# Linear form of the Shockley–Read–Hall lifetime in the carrier ratio

## Statement

### Symbols and premises

A p-type semiconductor has equilibrium electron and hole densities $n_0$ and $p_0>n_0$. Under excitation the densities are $n=n_0+\Delta n$ and $p=p_0+\Delta p$. The material contains $N_t$ recombination centres per unit volume. Each centre has one level and is either *empty* or *filled*, the filled state holding one electron more. Four transitions connect the two states.

| Transition | Change of state | Rate per centre in the initial state |
|---|---|---|
| electron capture | empty → filled | $r_n=c_n n$ |
| electron emission | filled → empty | $e_n$ |
| hole capture | filled → empty | $r_p=c_p p$ |
| hole emission | empty → filled | $e_p$ |

The capture coefficients $c_n$, $c_p$ and the emission rates $e_n$, $e_p$ define two times and two densities:

$$\tau_{n0}=\frac{1}{c_nN_t},\qquad \tau_{p0}=\frac{1}{c_pN_t},\qquad n_1=\frac{e_n}{c_n},\qquad p_1=\frac{e_p}{c_p}. \tag{1}$$

Let $U$ be the net rate per unit volume at which the centres remove electron–hole pairs. The Shockley–Read–Hall lifetime is defined as $\tau=\Delta n/U$. The carrier ratio is $X=n/p$, and its equilibrium value is $\varepsilon=n_0/p_0$.

The premises are the following.

- **P1.** There is one kind of centre, with two states and a fixed density. The centres act independently of one another, and $U$ counts recombination through them alone.
- **P2.** The rates are those of the table. The coefficients $c_n$, $c_p$, $e_n$, $e_p$ are positive and keep their equilibrium values under excitation.
- **P3.** The carrier densities are uniform and constant in time, and the temperature is fixed.
- **P4.** The excess densities are equal and positive: $\Delta p=\Delta n>0$.
- **P5.** The equilibrium electron density is small against the hole density: $\varepsilon\ll1$.

Under P4, $dX/d\Delta n=(p_0-n_0)/p^2>0$. The ratio $X$ therefore rises steadily from $\varepsilon$ to 1 as $\Delta n$ goes from zero to infinity, and each value of $X$ in this interval labels one injection level.

### Result

Under P1–P5 the lifetime is a linear function of $X$ over the whole interval:

$$\tau_{\rm lin}(X)=\tau_{n0}\left(1+\frac{p_1}{p_0}\right)+\tau_{p0}\frac{n_1}{p_0}+X\left[\tau_{p0}-\tau_{p0}\frac{n_1}{p_0}-\tau_{n0}\frac{p_1}{p_0}\right]. \tag{2}$$

With the abbreviation $K=\tau_{n0}p_1+\tau_{p0}n_1$, the same line is

$$\tau_{\rm lin}=(1-X)\,\tau_0+X\,\tau_\infty,\qquad \tau_0=\tau_{n0}+\frac{K}{p_0},\qquad \tau_\infty=\tau_{n0}+\tau_{p0}. \tag{3}$$

Its intercept at $X=0$ is $\tau_0$. As $X\to1$ it tends to $\tau_{n0}+\tau_{p0}$, which contains neither the doping nor the emission rates.

Under P1–P4, without P5, the lifetime is

$$\tau=\frac{\tau_{\rm lin}(X)-\varepsilon\,(\tau_{n0}+\tau_{p0}X)}{1-\varepsilon X}, \tag{4}$$

and its departure from the line obeys, at every injection level,

$$\left|\frac{\tau}{\tau_{\rm lin}}-1\right|<\frac{\varepsilon}{1-\varepsilon}. \tag{5}$$

Each of the two derivations below arrives at (4), and from there at (2). The bound (5) is proved after them.

## First derivation: balance of rates and elimination of the hole density

This route follows the mean occupation of all the centres, finds its steady value, and changes the variable from $\Delta n$ to $X$ by substitution.

### Step 1. The rate equation

Let $f$ be the fraction of centres that are filled. The net rates per unit volume at which the centres take electrons from the conduction band and holes from the valence band are

$$U_n=N_t\left[r_n(1-f)-e_nf\right],\qquad U_p=N_t\left[r_pf-e_p(1-f)\right]. \tag{6}$$

Each electron taken fills a centre and each hole taken empties one, so $N_t\,df/dt=U_n-U_p$. Written out,

$$\frac{df}{dt}=(r_n+e_p)-Sf,\qquad S=r_n+r_p+e_n+e_p. \tag{7}$$

### Step 2. Detailed balance

In equilibrium each capture process is balanced by its own reverse, so $U_n$ and $U_p$ vanish separately. With the equilibrium occupation $f_0$, equations (1) and (6) give

$$n_1=n_0\,\frac{1-f_0}{f_0},\qquad p_1=p_0\,\frac{f_0}{1-f_0}.$$

The occupation cancels from the product:

$$n_1p_1=n_0p_0. \tag{8}$$

By P2 this relation between the coefficients remains true under excitation.

To connect $n_1$ and $p_1$ with the energy $E_t$ of the level, take the Fermi–Dirac occupation, for which $(1-f_0)/f_0=\exp[(E_t-E_F)/k_BT]$. Here $E_F$ is the Fermi energy, and any degeneracy factor of the centre is absorbed into $E_t$. Take also non-degenerate bands with edges $E_c$, $E_v$ and effective densities of states $N_c$, $N_v$, so that $n_0=N_c\exp[-(E_c-E_F)/k_BT]$ and $p_0=N_v\exp[-(E_F-E_v)/k_BT]$. The Fermi energy then cancels:

$$n_1=N_c\,e^{-(E_c-E_t)/k_BT},\qquad p_1=N_v\,e^{-(E_t-E_v)/k_BT}. \tag{9}$$

In this case $n_0p_0=n_i^2=N_cN_v\exp(-E_g/k_BT)$, where $E_g=E_c-E_v$ is the band gap and $n_i$ the intrinsic density.

### Step 3. The steady state

At constant $n$ and $p$, equation (7) is linear with constant coefficients. Any initial occupation relaxes as $e^{-St}$ to

$$f=\frac{r_n+e_p}{S},\qquad 1-f=\frac{r_p+e_n}{S}.$$

In this state $U_n=U_p=U$. Insertion into the first of equations (6) gives

$$U=N_t\,\frac{r_n(r_p+e_n)-e_n(r_n+e_p)}{S}=N_t\,\frac{r_nr_p-e_ne_p}{S}.$$

By (1) and (8), $r_nr_p-e_ne_p=c_nc_p(np-n_0p_0)$, while $S=c_n(n+n_1)+c_p(p+p_1)$. Dividing numerator and denominator by $N_tc_nc_p$ yields

$$U=\frac{np-n_0p_0}{\tau_{n0}(p+p_1)+\tau_{p0}(n+n_1)}. \tag{10}$$

### Step 4. The lifetime

Under P4,

$$np-n_0p_0=\Delta n\,(p_0+n_0+\Delta n)=\Delta n\,(p+n_0).$$

The factor $\Delta n$ cancels in $\tau=\Delta n/U$, which leaves

$$\tau=\frac{\tau_{n0}(p+p_1)+\tau_{p0}(n+n_1)}{p+n_0}=\frac{\tau_{n0}+\tau_{p0}X+K/p}{1+n_0/p}. \tag{11}$$

In the second form numerator and denominator have been divided by $p$. The injection level now enters through $X$ and through $1/p$.

### Step 5. Elimination of the hole density

Under P4 the difference $p-n$ keeps its equilibrium value $p_0-n_0$. Since $p-n=p(1-X)$,

$$\frac1p=\frac{1-X}{p_0-n_0}=\frac{1-X}{p_0(1-\varepsilon)}. \tag{12}$$

The reciprocal hole density is thus itself linear in $X$. The denominator of (11) becomes

$$1+\frac{n_0}{p}=1+\frac{\varepsilon(1-X)}{1-\varepsilon}=\frac{1-\varepsilon X}{1-\varepsilon},$$

and therefore

$$\tau=\frac{(1-\varepsilon)(\tau_{n0}+\tau_{p0}X)+K(1-X)/p_0}{1-\varepsilon X}.$$

The terms of the numerator that do not carry the factor $\varepsilon$ are

$$\tau_{n0}+\tau_{p0}X+\frac{K}{p_0}(1-X)=\tau_{\rm lin}(X), \tag{13}$$

as is seen by writing out $K$ and collecting the terms in $X$. This proves (4). Dropping the terms in $\varepsilon$, by P5, gives (2). ∎

## Second derivation: first-passage time of one centre and the position of a pole

This route follows a single centre through time and uses no occupation fraction. It finds the mean time that the centre needs to remove one pair. The dependence on $X$ is then fixed by one pole and two values.

### Step 1. The centre as a random walk

Take the four transitions to be memoryless random events with the rates of the table. Attach to the centre an integer $j$ that rises by one at each capture, of either carrier, and falls by one at each emission. Start with an empty centre at $j=0$. Every transition changes the state, so even $j$ means empty and odd $j$ means filled.

From an even site the walk steps forward at the rate $r_n$ and backward at the rate $e_p$. From an odd site it steps forward at the rate $r_p$ and backward at the rate $e_n$. The link between the sites $2m$ and $2m+1$ is thus crossed by exchanging an electron with the conduction band. The link between $2m+1$ and $2m+2$ is crossed by exchanging a hole with the valence band.

Any path from $j=0$ to $j=2$ makes one net forward crossing of an electron link and one of a hole link, and no net crossing of any other link. It removes one pair, whatever detours it takes.

### Step 2. Mean passage times

Let $t_j$ be the mean time to reach $j+1$ for the first time, starting from $j$. Put a reflecting wall at $j=-2M$ by switching off the backward step there. The walk then has finitely many sites below any target, all $t_j$ are finite, and $t_{-2M}=1/r_n$.

At an even site above the wall the walk waits for a mean time $1/(r_n+e_p)$. With probability $e_p/(r_n+e_p)$ it then steps backward, after which it needs the mean time $t_{j-1}$ to return and a further $t_j$ to advance. Hence

$$t_j=\frac{1}{r_n+e_p}+\frac{e_p}{r_n+e_p}\,(t_{j-1}+t_j).$$

The same argument holds at an odd site with $r_p$ and $e_n$. After rearrangement,

$$r_nt_j=1+e_pt_{j-1}\quad(j\text{ even}),\qquad r_pt_j=1+e_nt_{j-1}\quad(j\text{ odd}). \tag{14}$$

Two successive steps give, for even $j$,

$$t_{j+2}=\frac{1}{r_n}\left(1+\frac{e_p}{r_p}\right)+q\,t_j,\qquad q=\frac{e_ne_p}{r_nr_p}.$$

Applying this $M$ times, starting at the wall, leads to

$$t_0=\frac{1}{r_n}\left(1+\frac{e_p}{r_p}\right)\sum_{m=0}^{M-1}q^m+\frac{q^M}{r_n}.$$

For $q<1$ the geometric series converges as the wall recedes, $M\to\infty$. The mean passage time of the free walk from an empty site, $t_{\rm e}$, is this limit. The one from a filled site, $t_{\rm f}$, follows from the second of equations (14):

$$t_{\rm e}=\frac{r_p+e_p}{r_nr_p-e_ne_p},\qquad t_{\rm f}=\frac{r_n+e_n}{r_nr_p-e_ne_p}. \tag{15}$$

### Step 3. From the cycle time to the lifetime

The intervals between the first arrivals at $j=0,2,4,\dots$ are independent and identically distributed, because the walk has no memory and its rates repeat with period two. Their mean is $t_{\rm e}+t_{\rm f}$. By the law of large numbers, the time needed to remove $k$ pairs, divided by $k$, tends to this mean. For $N_t$ independent centres per unit volume, $U=N_t/(t_{\rm e}+t_{\rm f})$, and so

$$\tau=\frac{\Delta n}{N_t}\,(t_{\rm e}+t_{\rm f})=\frac{\Delta n\,(r_n+r_p+e_n+e_p)}{N_t\,(r_nr_p-e_ne_p)}. \tag{16}$$

For $q<1$ the walk drifts forward and pairs are removed. Reversing the direction of $j$ exchanges captures with emissions and turns $q$ into $1/q$, so for $q>1$ the walk drifts backward and pairs are created. In equilibrium the centres do neither, which requires $q=1$ there:

$$e_ne_p=c_nc_p\,n_0p_0. \tag{17}$$

Under excitation $q=n_0p_0/(np)$. This is less than 1 by P4, so the condition for convergence is met.

### Step 4. The form of the dependence on X

By P4 and (17), $r_nr_p-e_ne_p$ is a quadratic polynomial in $\Delta n$ with zeros at $\Delta n=0$ and $\Delta n=-(n_0+p_0)$. The first zero cancels the factor $\Delta n$ in (16). The sum of the four rates is of first degree in $\Delta n$. Thus $\tau$ is a ratio of two first-degree polynomials in $\Delta n$, a fractional linear function, whose denominator vanishes at $\Delta n=-(n_0+p_0)$.

The carrier ratio

$$X=\frac{n_0+\Delta n}{p_0+\Delta n}$$

is also a fractional linear function of $\Delta n$, and it is invertible because $p_0\ne n_0$. Inverses and compositions of such functions are again fractional linear. Hence $\tau$ is a fractional linear function of $X$. Its denominator vanishes at the image of $\Delta n=-(n_0+p_0)$, which is $X=p_0/n_0=1/\varepsilon$. It follows that

$$\tau=\frac{A+CX}{1-\varepsilon X} \tag{18}$$

with two constants $A$ and $C$. The linearity is visible before these are known: as $\varepsilon$ becomes small the pole recedes to infinity, and a fractional linear function with its pole at infinity is a straight line.

### Step 5. Two values fix the constants

Equation (18) is an identity between rational functions, so it may be evaluated at any two convenient points.

The point $X=1$ corresponds to $\Delta n\to\infty$. There (15) gives $\Delta n\,t_{\rm e}\to1/c_n$ and $\Delta n\,t_{\rm f}\to1/c_p$, so that $\tau\to\tau_{n0}+\tau_{p0}$. Therefore

$$A+C=(1-\varepsilon)\,\tau_\infty.$$

The point $X=0$ corresponds to $\Delta n=-n_0$. There $r_n=0$ and $r_p=c_p(p_0-n_0)$, and the right side of (16), with (17), takes the value

$$A=\frac{c_p(p_0-n_0)+e_n+e_p}{N_tc_nc_p\,p_0}=(1-\varepsilon)\tau_{n0}+\frac{\tau_{p0}n_1+\tau_{n0}p_1}{p_0}=\tau_0-\varepsilon\tau_{n0}.$$

Subtraction gives $C=\tau_\infty-\tau_0-\varepsilon\tau_{p0}$, and the numerator of (18) is

$$A+CX=(1-X)\tau_0+X\tau_\infty-\varepsilon(\tau_{n0}+\tau_{p0}X).$$

This proves (4). Dropping the terms in $\varepsilon$, by P5, gives (3) and hence (2). ∎

## The error of dropping the equilibrium electron density

Define $w=(\tau_{n0}+\tau_{p0}X)/\tau_{\rm lin}$. All terms of (13) are positive for $0<X<1$, so $0<w<1$. Equation (4) reads $\tau/\tau_{\rm lin}=(1-\varepsilon w)/(1-\varepsilon X)$, or

$$\frac{\tau}{\tau_{\rm lin}}-1=\frac{\varepsilon\,(X-w)}{1-\varepsilon X}.$$

Since $|X-w|<1$ and $1-\varepsilon X>1-\varepsilon$, the bound (5) follows. It places no condition on the size of $\Delta n$ relative to $p_0$ or $n_0$, and none on the position of the level.

By (8), the product of $n_1/p_0$ and $p_1/p_0$ equals $\varepsilon$, so the smaller of these two ratios is at most $\sqrt\varepsilon$. Keeping both in (2) lets one formula cover a level near either band edge.

## What each route assumes

### The first route

The first route assumes that the mean occupation obeys the rate equation (7). It averages over all centres at one instant and makes no statement about the waiting times of an individual centre. It uses P3 by setting $df/dt=0$, which requires the carrier densities to have been constant for a time long against $1/S$.

Its equilibrium input is detailed balance with each band separately. Fermi–Dirac occupation and non-degenerate bands are additional assumptions that enter through (9). They are needed to translate $n_1$ and $p_1$ into a level energy, and they play no part in the passage from (8) to (4).

Premise P4 first enters after (10). That expression for $U$ therefore holds for unequal excess densities as well.

### The second route

The second route assumes more about the single centre: its transitions form a Markov process, with exponentially distributed waiting times. The probability of being filled then obeys (7), so this assumption implies the rate equation of the first route. The average is taken over the history of one centre. Premise P3 is used to keep the rates constant over many cycles of mean length $t_{\rm e}+t_{\rm f}$, and the independence in P1 is used to multiply the rate of one centre by $N_t$.

Its equilibrium input is the single condition that the walk has no drift. No distribution function and no level energy appear, and $n_1$ and $p_1$ remain the ratios of coefficients defined in (1).

Premise P4 is used twice: it ensures $q<1$, and it makes both $\tau$ and $X$ fractional linear functions of one variable. The evaluation at $X=0$ is an algebraic step and does not assume that a state with $n=0$ can be prepared.

This route also divides the lifetime between the two stages of the cycle. With the terms in $\varepsilon$ dropped, (12), (15) and (17) give

$$\frac{\Delta n\,t_{\rm e}}{N_t}=\tau_{n0}\left[1+(1-X)\frac{p_1}{p_0}\right],\qquad \frac{\Delta n\,t_{\rm f}}{N_t}=\tau_{p0}\left[X+(1-X)\frac{n_1}{p_0}\right].$$

Each stage is linear in $X$ by itself.

### Premises common to both

**Equal excess densities.** If the charge of the dopants is fixed, neutrality requires $\Delta p=\Delta n+\delta$, where $\delta=N_t(f-f_0)$ and hence $|\delta|<N_t$. Premise P4 sets $\delta$ to zero. With $\delta$ kept, $p-n=p_0-n_0+\delta$ and $np-n_0p_0=p\,\Delta n+n_0\Delta p$, and (10) gives

$$\frac{\Delta n}{U}=\frac{\tau_{n0}+\tau_{p0}X+K(1-X)/(p_0-n_0+\delta)}{1+n_0\Delta p/(p\,\Delta n)}. \tag{19}$$

Suppose that $n_0\ll p_0$ and $n_0\Delta p\ll p\,\Delta n$, and drop the terms in $n_0$. Then (19) differs from (13) by the replacement of $p_0$ with $p_0+\delta$. For $N_t<p_0$ the relative change is less than $N_t/(p_0-N_t)$, provided that $X$ is formed with the actual hole density.

**One level.** Let two independent kinds of centre have lifetimes $\tau_a$ and $\tau_b$, each of the form (2), with slopes $s_a$ and $s_b$. Their recombination rates add, so the combined lifetime is $\tau_{ab}=\tau_a\tau_b/(\tau_a+\tau_b)$. Differentiating twice gives

$$\frac{d^2\tau_{ab}}{dX^2}=-\frac{2\,(s_a\tau_b-s_b\tau_a)^2}{(\tau_a+\tau_b)^3}.$$

The combined lifetime is concave in $X$, and it is straight when the two lines are proportional to each other. A straight line is therefore a necessary consequence of a single level, but not a proof of one.

## What the line determines

The slope of (3) is $s=\tau_\infty-\tau_0=\tau_{p0}-K/p_0$. It vanishes at the hole density

$$p^*=\frac{K}{\tau_{p0}}=n_1+\frac{c_p}{c_n}\,p_1, \tag{20}$$

which does not depend on $N_t$. The lifetime rises with injection for $p_0>p^*$ and falls for $p_0<p^*$.

One line supplies two numbers, $\tau_0$ and $\tau_\infty$, for the three unknowns $\tau_{n0}$, $\tau_{p0}$ and $K$. Take two samples A and B at the same temperature, with the same centres at the same density but with different hole densities $p_{0A}$ and $p_{0B}$. Their lines meet at $X=1$, and their intercepts give

$$K=\frac{\tau_{0A}-\tau_{0B}}{1/p_{0A}-1/p_{0B}},\qquad \tau_{n0}=\tau_{0A}-\frac{K}{p_{0A}},\qquad \tau_{p0}=\tau_\infty-\tau_{n0}. \tag{21}$$

With $p_1=n_i^2/n_1$, the definition of $K$ becomes the quadratic equation $\tau_{p0}n_1^2-Kn_1+\tau_{n0}n_i^2=0$. The product of its roots is $\tau_{n0}n_i^2/\tau_{p0}$. If $(n_1,p_1)$ is one solution, the other is

$$n_1'=\frac{\tau_{n0}}{\tau_{p0}}\,p_1,\qquad p_1'=\frac{\tau_{p0}}{\tau_{n0}}\,n_1. \tag{22}$$

Unless the roots coincide, two level energies produce the same lines at a given temperature, whatever the doping.

## Model of interstitial chromium in gallium-doped silicon

Represent interstitial chromium by a single level in silicon at 300 K. In the model the gallium acceptors are fully ionised and form no pairs with the centres. The band gap is 1.12 eV (compiled value, Wing 2021). The following round parameters are assumed, so the results belong to the model and are not measured properties of chromium:

- effective densities of states $N_c$ = 3 × 10¹⁹ cm$^{-3}$ and $N_v$ = 2 × 10¹⁹ cm$^{-3}$;
- level depth $E_c-E_t$ = 0.25 eV;
- capture coefficients $c_n$ = 2 × 10⁻⁷ cm$^3$/s and $c_p$ = 4 × 10⁻⁸ cm$^3$/s;
- density of centres $N_t$ = 10¹² cm$^{-3}$.

Equations (1) and (9) give $\tau_{n0}$ = 5 µs, $\tau_{p0}$ = 25 µs, $n_1$ = 1.89 × 10¹⁵ cm$^{-3}$ and $p_1$ = 4.85 × 10⁴ cm$^{-3}$. By (20) the slope changes sign at $p^*$ = 1.89 × 10¹⁵ cm$^{-3}$.

Let the gallium doping set $p_0$ to 10¹⁵ cm$^{-3}$ in sample A and to 10¹⁶ cm$^{-3}$ in sample B, on either side of $p^*$. Sample A has the intercept 52.3 µs and the slope −22.3 µs. Sample B has the intercept 9.73 µs and the slope 20.3 µs. Both lines end at $\tau_\infty$ = 30 µs.

The table compares the lifetime $\tau$ from the passage times, equation (16), with the line (2).

| $\Delta n$ (cm$^{-3}$) | $X$, A | $\tau$, A (µs) | $\tau_{\rm lin}$, A (µs) | $X$, B | $\tau$, B (µs) | $\tau_{\rm lin}$, B (µs) |
|---|---|---|---|---|---|---|
| 10¹⁴ | 0.0909 | 50.3 | 50.3 | 0.00990 | 9.93 | 9.93 |
| 10¹⁵ | 0.500 | 41.2 | 41.2 | 0.0909 | 11.6 | 11.6 |
| 10¹⁶ | 0.909 | 32.0 | 32.0 | 0.500 | 19.9 | 19.9 |
| 10¹⁷ | 0.990 | 30.2 | 30.2 | 0.909 | 28.2 | 28.2 |

The bound (5) limits the relative difference between the two to 9.2 × 10⁻¹¹ in sample A and 9.2 × 10⁻¹³ in sample B. To test P4, solve the neutrality condition with the charge of the centres included, for sample A at the lowest injection level of the table. The lifetime then departs from the line by the fraction 3.9 × 10⁻⁵, within the limit $N_t/(p_0-N_t)$ = 0.0010.

Straight lines drawn through the second and third tabulated points of each sample return, by (21), $\tau_{n0}$ = 5 µs and $\tau_{p0}$ = 25 µs, the values that were put in. For the level they leave the two solutions related by (22): the assumed one, 0.25 eV below the conduction band edge, and a second one 0.198 eV above the valence band edge.

The plot below shows the line (2) for the two samples at 300 K and $N_t$ = 10¹² cm$^{-3}$, with the tabulated lifetimes from equation (16) as points. The lifetime falls with injection in sample A, where $p_0<p^*$, and rises in sample B, where $p_0>p^*$. The lines start from different intercepts and meet at $X=1$ in the value $\tau_\infty$ = 30 µs, which does not depend on the doping.

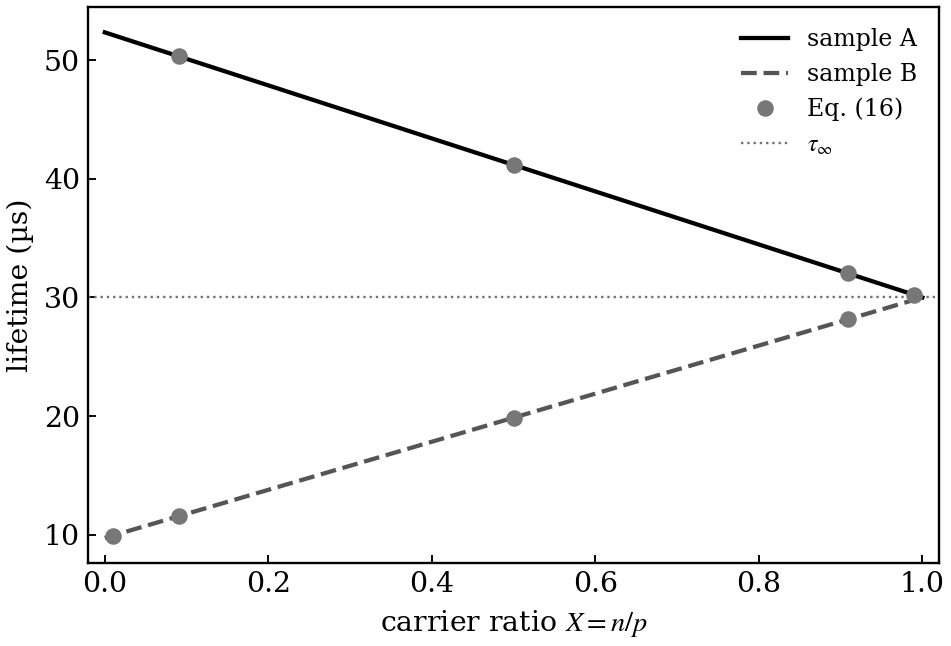

